# Hidden driving force or quantum bond?

An electron beside a carbon–chlorine bond transfers and breaks it in one step. In a model with classical surroundings, two changes speed up the classical-bond reaction equally at 296 K: 0.24 eV more driving force, or quantum motion of the bond. Rate is proportional to the density at zero energy gap.

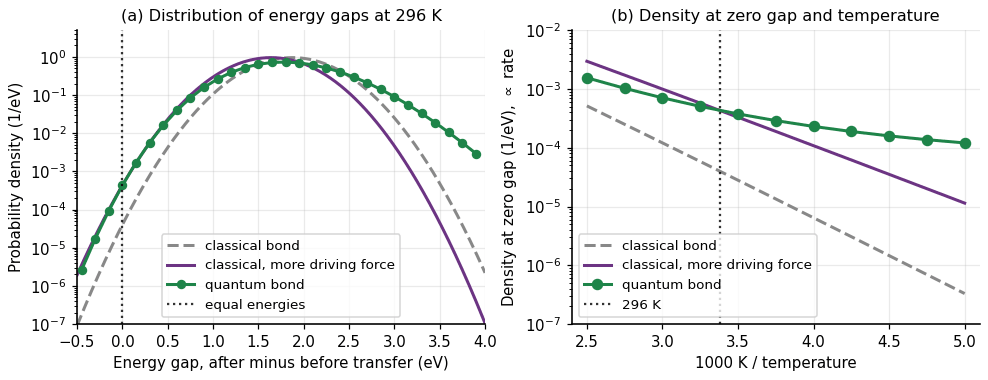

You have no rates yet. The electronic coupling, which sets the proportionality constant, is known only within a factor of ten, but stays constant throughout. Other model parameters are fixed unless deliberately changed. To separate the explanations, their predictions must differ at least fivefold.

**Which complete experiment decides between purple and green?**

**A.** Compare rates at 296 K before and after making the reaction 0.3 eV more exergonic.

**B.** Compare rates at 296 K and 400 K.

**C.** Compare rates at 296 K and 200 K.

**D.** Measure the rate at 200 K alone, to 1%.

## Answer: C

In panel (b), follow both curves from the dotted line to the right edge. Purple falls nearly fortyfold, green less than fourfold. The two predicted ratios therefore differ about tenfold, and the unknown coupling cancels from each. Cooling suppresses thermal stretching of the bond, but zero-point motion and tunnelling remain.

## Why the others fail

**A:** Extra driving force slides each distribution in panel (a) to the left, so the density now at +0.3 eV arrives at zero. Purple and green nearly coincide there as well as at zero. Both explanations predict almost the same acceleration.

**B:** At the left edge of panel (b), the curves have separated, but only by about a factor of two. Heating makes the ratio informative, yet not decisive at the required fivefold level.

**D:** The tenfold separation at 200 K is real, but an unknown coupling can move either curve vertically by as much. Precision in one rate cannot remove that freedom; a second temperature can.